Lecturer: Here is the problem. A nearest-neighbour tight-binding model of a graphene ribbon has l = 2000 slices with Hamiltonian blocks Hₖ, and the block V couples each slice to the next. At the energy z = E + iη, with η > 0, the recursive Green's function sweep is

gₖ = (z − Hₖ − Σₖ₋₁)⁻¹,  Σₖ = V†gₖV,  k = 1, …, l.

It starts from the fixed retarded self-energy Σ₀ of a lead. We want the derivatives of J = −(Im Tr gₗ)/π, the density of states on the last slice, with respect to all on-site energies.

The state passed on by step k is Σₖ, stored as a dense m × m block on the boundary orbitals. The assumed parameters of the model are m = 1000, 16 bytes per complex entry, 200 MB for stored states (1 MB = 1000000 bytes), τₐ = 2 s for a forward step, called an advance, and τᵣ = 6 s for a reverse step. Working arrays have their own memory, and copying takes no time. Find the least number of advances, an optimal place for the first new checkpoint and the run time. Then show how memory and time can scale with l.

Student: Why store anything? I can carry a derivative forwards along with the sweep.

Lecturer: That takes one derivative sweep for each on-site energy. A single reverse sweep gives them all. Differentiating the inverse gives dgₖ = gₖ(dHₖ + dΣₖ₋₁)gₖ. Insert this into dJ, starting at k = l, and use the cyclic property of the trace:

Bₗ = −gₗ²/π,  Bₖ = gₖVBₖ₊₁V†gₖ,  ∂J/∂εₖₙ = Im (Bₖ)ₙₙ.

Here εₖₙ is the on-site energy of orbital n in slice k. With g in eV⁻¹ and V in eV, B is in eV⁻², as the derivative requires. Reverse step k rebuilds gₖ from Σₖ₋₁ and forms Bₖ; the time τᵣ covers both. We therefore need the states in the order Σₗ₋₁, …, Σ₀, opposite to the order in which they are made.

Student: Then keep them all.

Lecturer: One state takes M = m² × 16 bytes = 16 MB, so all l take 32000 MB. Our budget holds s = 12 slots, and the other states must be recomputed.

The rules are these. The stored states, or checkpoints, form a stack with Σ₀ in the first slot. Each run of advances starts from the top checkpoint and ends either by storing its result or with a reverse step, which uses up the working state. A checkpoint is removed once the reverse step that starts from it is done. We minimise the number p of advances under these rules. It includes the first sweep, and it is extra to the one evaluation of gₖ inside each reverse step.

Student: I would space the checkpoints evenly and leave them there.

Lecturer: A segment of b steps then costs (b − 1) + … + 1 + 0 = b(b − 1)/2 advances. The sum over s segments is smallest for equal lengths, so you pay at least l(l/s − 1)/2 = 1.66 × 10⁵ advances. To do better, refill the slots as they come free.

A schedule for l > 1 begins by advancing some number j of steps and storing Σⱼ. It then reverses the right part, l − j steps, with s − 1 slots, because Σ₀ still occupies one. Finally it reverses the left part, j steps, with all s slots. If the right part is a single step, it is reversed from the working state and needs no slot.

Student: That leaves j free at every level. How can you bound all those schedules at once?

Lecturer: Let N(s,q) be the largest number of steps that are advanced at most q times, in a chain of any length. Every step but the last has to be advanced, so N(s,0) = 1. Without a slot the chain is a single step, so N(0,q) = 1. In the split, each left step has already been advanced once before its part is treated. Hence

N(s,q) ≤ N(s,q − 1) + N(s − 1,q).

With an equals sign this is Pascal's rule, and its solution with these boundary values is the binomial coefficient

β(s,q) = C(s + q, s) = (s + q)!/(s! q!).

Induction gives N ≤ β. If no step may be advanced more than t times, then l ≤ β(s,t). Splitting recursively into β(s,t − 1) steps on the left and β(s − 1,t) on the right reaches this bound. The longest reversible chain thus has C(s + t, s) steps.

Student: That limits the worst step, but I pay for the total.

Lecturer: A step advanced r times exceeds each of the levels q = 0, …, r − 1. So p is the sum over q of the number of steps advanced more than q times, and each such number is at least l − β(s,q). Fix t by

β(s,t − 1) < l ≤ β(s,t)

and keep the positive terms:

p ≥ tl − [β(s,0) + … + β(s,t − 1)].

Set β = 0 when its second argument is −1. Pascal's rule reads β(s,q) = β(s + 1,q) − β(s + 1,q − 1), so the bracket telescopes to β(s + 1,t − 1) = C(s + t, t − 1).

Student: A lower bound need not be reached. One j would have to suit every level q at once.

Lecturer: Choose

j = min[β(s,t − 1), l − β(s − 1,t − 1)].

Pascal's rule and the definition of t then give

β(s,t − 2) ≤ j ≤ β(s,t − 1),
β(s − 1,t − 1) ≤ l − j ≤ β(s − 1,t).

I claim that with this choice at every split, min[l, β(s,q)] steps are advanced at most q times. That holds for a single step. Suppose it holds for the two shorter parts. For q < t they contribute β(s,q − 1) + β(s − 1,q) = β(s,q), and for q ≥ t they contribute j + (l − j) = l. The claim follows by induction on the length. Every level meets its bound, and the minimum is

p = tl − C(s + t, t − 1).

Student: For our ribbon, β(12, 4) = 1820 is too short and β(12, 5) = 6188 is long enough. So t = 5, and

p = 5 × 2000 − 2380 = 7620.

The first new checkpoint goes after slice

j = min[1820, 2000 − 1365] = 635.

But do the two parts really add up to that p?

Lecturer: Apply the formula to each. The right part has 1365 steps and 11 slots and costs 5005 advances. The left part has 635 steps and 12 slots and costs 1980. With the initial 635 advances the sum is 7620. The run time of the model is

T = pτₐ + lτᵣ = 15240 s + 12000 s = 27240 s.

Keeping every state needs l − 1 advances, which gives 15998 s. We use 192 MB in place of 32000 MB, a reduction by a factor of 167, and take 1.70 times as long.

The memory budget, which sets the number of slots s, is varied in the plot of the run time T, with l = 2000, M = 16 MB, τₐ = 2 s and τᵣ = 6 s held fixed. The optimal time falls steeply over the first few slots and then only slowly towards the time for keeping every state. Your fixed, evenly spaced checkpoints are slower throughout this range, and at our budget they take at least 12.6 times as long as the optimal schedule.

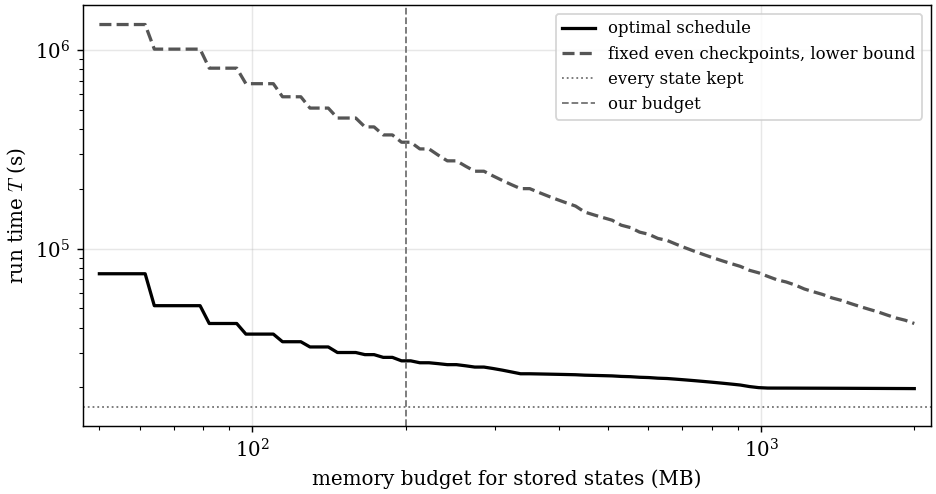

Student: One more slot would lower t to 4. Shouldn't the advances fall in the same proportion?

Lecturer: No. With 13 slots the formula gives p = 7320, a saving of 3.94 percent. The number t is a maximum over the steps. In our schedule l − β(s,t − 1) = 180 steps are advanced t times, while the mean is p/l = 3.81.

Student: I still doubt that long ribbons stay cheap. At fixed s, β is a polynomial of degree s in t, so t grows as the s-th root of l.

Lecturer: That is why s should grow too. The number β(s,s) is the product of the s factors (s + 1)/1, (s + 2)/2, …, 2s/s. Each is at least 2, so β(s,s) ≥ 2ˢ. Take s = ⌈log₂ l⌉, the logarithm rounded up. Then β(s,s) ≥ l, so t ≤ s and p ≤ sl. The checkpoint memory and the time per slice obey

sM = M⌈log₂ l⌉,  T/l ≤ τᵣ + τₐ⌈log₂ l⌉,

so both grow no faster than log l. For our ribbon s = t is reached already at 7 slots, because 1716 < 2000 ≤ 3432. That schedule takes 112 MB, 10997 advances and 33994 s.